# Boron concentration set by the ratio of dopant flux to growth rate

Dear colleague,

The boron concentration in your germanium films follows from counting atoms. If boron is incorporated steadily and none desorbs after capture,

$$C=\frac{s_dF_d}{G},$$

where $C$ is the number of boron atoms per volume of film, $F_d$ the number of boron atoms striking unit area per unit time, $s_d$ the net capture probability per arriving boron atom, and $G$ the growth rate as thickness per time. Here is the derivation, followed by a way to test its premises with a series of growth rates.

## Premises and conventions

1. The surface is planar and laterally uniform, so all balances are written per unit area.
2. Boron arrives from the gas alone. The substrate supplies none, and the surface carries none at $t=0$.
3. A captured boron atom does not return to the gas. Molecules that leave without giving up their boron are counted in $s_d$ as not captured.
4. Boron in the solid does not diffuse, and the film is not etched.
5. $F_d$, $s_d$ and $G$ are constant during the growth of one film.

With diborane as the source, each molecule carries two boron atoms. If $\Phi_d$ is the flux of molecules, then $F_d=2\Phi_d$. If a molecule leaves on average $q$ boron atoms on the surface, the captured flux is $q\Phi_d=(q/2)F_d$, so $s_d=q/2$.

## The balance at a moving surface

Let $h(t)$ be the film thickness, with $h(0)=0$ and $dh/dt=G$. Let $z$ be the height above the substrate, and $C(z)$ the boron concentration buried there. The film holds, per area,

$$N_f(t)=\int_0^{h(t)}C(z)\,dz .$$

By premise 4, $C(z)$ does not change once the layer at $z$ is buried. The integral therefore changes through its upper limit alone:

$$\frac{dN_f}{dt}=C(h)\,\frac{dh}{dt}=G\,C(h).$$

Let $N_s$ be the areal density of boron that is captured but not yet buried. Captured atoms are either on the surface or in the film, so

$$\frac{dN_s}{dt}+\frac{dN_f}{dt}=s_dF_d
\quad\Longrightarrow\quad
\frac{dN_s}{dt}=s_dF_d-G\,C(h).$$

Steady incorporation means $dN_s/dt=0$. The captured flux then equals the buried flux, $s_dF_d=G\,C$, and division by $G$ gives the law. The units agree: atoms per area and time, divided by length per time, are atoms per volume.

This step needs no model of how boron passes from the surface into the crystal. At fixed $F_d$ and $s_d$ the product $CG$ is constant, so $C$ varies as $1/G$.

## How the steady state is reached

To find the thickness needed for steadiness, I add one model premise: the concentration being buried is proportional to the surface density, $C(h)=N_s/\lambda$, with a constant length $\lambda$. Since $dN_s/dt=G\,dN_s/dh$, the balance becomes

$$\frac{dN_s}{dh}+\frac{N_s}{\lambda}=\frac{s_dF_d}{G}.$$

Multiplication by $e^{h/\lambda}$ turns the left side into a derivative:

$$\frac{d}{dh}\left(N_s e^{h/\lambda}\right)=\frac{s_dF_d}{G}\,e^{h/\lambda}.$$

Integration from $0$ to $h$ with $N_s(0)=0$, followed by division by $\lambda e^{h/\lambda}$, gives

$$C(h)=\frac{s_dF_d}{G}\left(1-e^{-h/\lambda}\right).$$

The concentration rises to the steady value over a thickness set by $\lambda$. Its relative shortfall is $e^{-h/\lambda}$, which falls to a chosen value $\varepsilon$ at

$$h_\varepsilon=\lambda\ln\frac{1}{\varepsilon}.$$

The count also closes during this transient. The film contains $(s_dF_d/G)\left[h-\lambda(1-e^{-h/\lambda})\right]$ and the surface contains $(s_dF_d/G)\,\lambda(1-e^{-h/\lambda})$. Their sum is $s_dF_dh/G=s_dF_dt$, the number captured.

## Why it is a flux ratio

The same count applies to germanium. Let $F_g$ be the flux of germanium atoms arriving in germane, $s_g$ their net capture probability, and $n_g$ the number of germanium atoms per volume of film. In steady growth $s_gF_g=n_gG$. Dividing the boron balance by this one removes $G$:

$$\frac{C}{n_g}=\frac{s_dF_d}{s_gF_g}.$$

The fluxes follow from partial pressures if the gas is ideal and the molecules approaching the surface have a Maxwell distribution at temperature $T$. For molecules of mass $m$ at partial pressure $P$, the number density is $P/(k_BT)$, and the flux towards the surface is

$$\Phi=\frac{P}{k_BT}\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv .$$

The integral of $v\,e^{-mv^2/(2k_BT)}$ is $k_BT/m$, hence

$$\Phi=\frac{P}{\sqrt{2\pi mk_BT}}.$$

Diborane brings two boron atoms and germane one germanium atom. With masses $m_d$ and $m_g$ of the two molecules and a common $T$,

$$\frac{F_d}{F_g}=\frac{2P_d}{P_g}\sqrt{\frac{m_g}{m_d}} .$$

Suppose you raise $G$ through the germane pressure while $P_d$, $T$, $n_g$ and both capture probabilities stay fixed. Then $G$ is proportional to $P_g$, and $C$ falls as $1/P_g$, which is the same $1/G$ law.

## What a series of growth rates tells you

Take the logarithm of the law and differentiate at fixed $F_d$, now letting $s_d$ differ from one growth rate to another:

$$\frac{d\ln C}{d\ln G}=-1+\frac{d\ln s_d}{d\ln G}.$$

A slope of $-1$ therefore requires a capture probability that does not depend on $G$.

Desorption breaks this condition. Drop premise 3 and let captured boron leave at the rate $kN_s$ per area. Let $s_0$ be the probability of initial capture, and keep $C=N_s/\lambda$. The steady balance is

$$s_0F_d=kN_s+GC=(k\lambda+G)\,C
\quad\Longrightarrow\quad
C=\frac{s_0F_d}{G+k\lambda}.$$

This can still be written as $C=s_dF_d/G$, but the net capture probability is now

$$s_d=\frac{s_0G}{G+k\lambda},$$

because faster growth buries a larger share of the boron before it leaves. For constant $s_0$, $k$ and $\lambda$, the slope becomes

$$\frac{d\ln C}{d\ln G}=-\frac{G}{G+k\lambda},$$

which is weaker than $-1$ for every $k>0$. A plot of $1/C$ against $G$ separates the two cases within this model:

$$\frac1C=\frac{G}{s_0F_d}+\frac{k\lambda}{s_0F_d}.$$

It is a straight line. Without desorption it passes through the origin; with desorption it has a positive intercept, and intercept divided by slope equals $k\lambda$.

The weakening of the slope by desorption is shown on logarithmic axes, with $C=s_0F_d/(G+k\lambda)$ plotted beside the law without desorption, $C=s_0F_d/G$, at fixed $s_0$, $F_d$, $k$ and $\lambda$. For $G\gg k\lambda$ the two curves merge and fall with slope $-1$. For $G\ll k\lambda$ the curve with desorption levels off, while the other keeps rising towards slow growth.

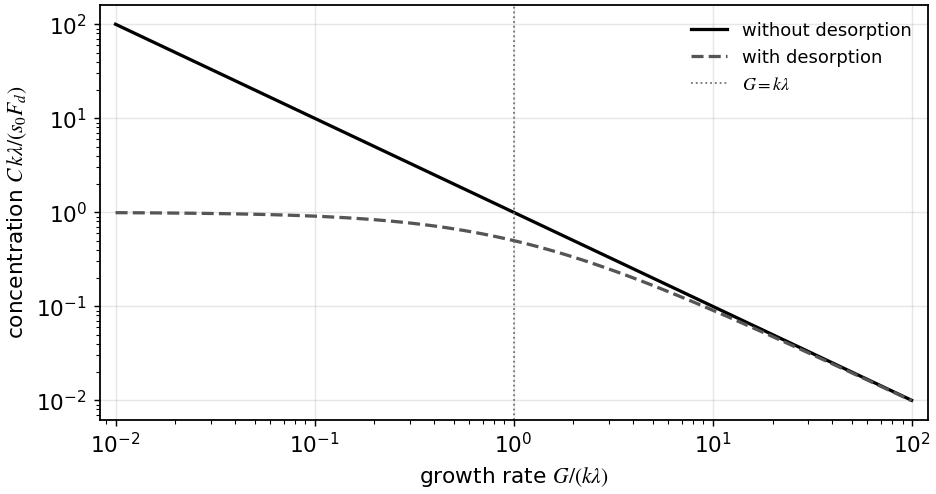

## Numbers for a model film at your temperature

Consider a model boron-doped germanium film grown from germane and diborane at 400 °C, or (400 + 273.15) K = 673.15 K. The diborane partial pressure at the surface is 10⁻⁵ Pa, its molecular mass is 27.67 amu, and the growth rate is 0.2 nm/s. I assume a net capture probability $s_d=$ 0.01 and a length $\lambda=$ 1 nm, and I keep premise 3.

The molecular flux is

$\Phi_d=$ 1.93 × 10¹³ cm$^{-2}$ s$^{-1}$,

and the boron atom flux is twice that,

$F_d=$ 3.86 × 10¹³ cm$^{-2}$ s$^{-1}$.

The law then gives

$C=s_dF_d/G=$ 1.93 × 10¹⁹ cm$^{-3}$.

The relative shortfall drops to 0.01 at a thickness of 4.61 nm, so the upper part of a film 50 nm thick meets the steady condition to that tolerance. At a growth rate of 0.4 nm/s, with the same diborane pressure and capture probability, the steady concentration is 9.65 × 10¹⁸ cm$^{-3}$, half the first value. These concentrations belong to the model; since $C$ is proportional to $s_d$, a different capture probability rescales both by the same factor.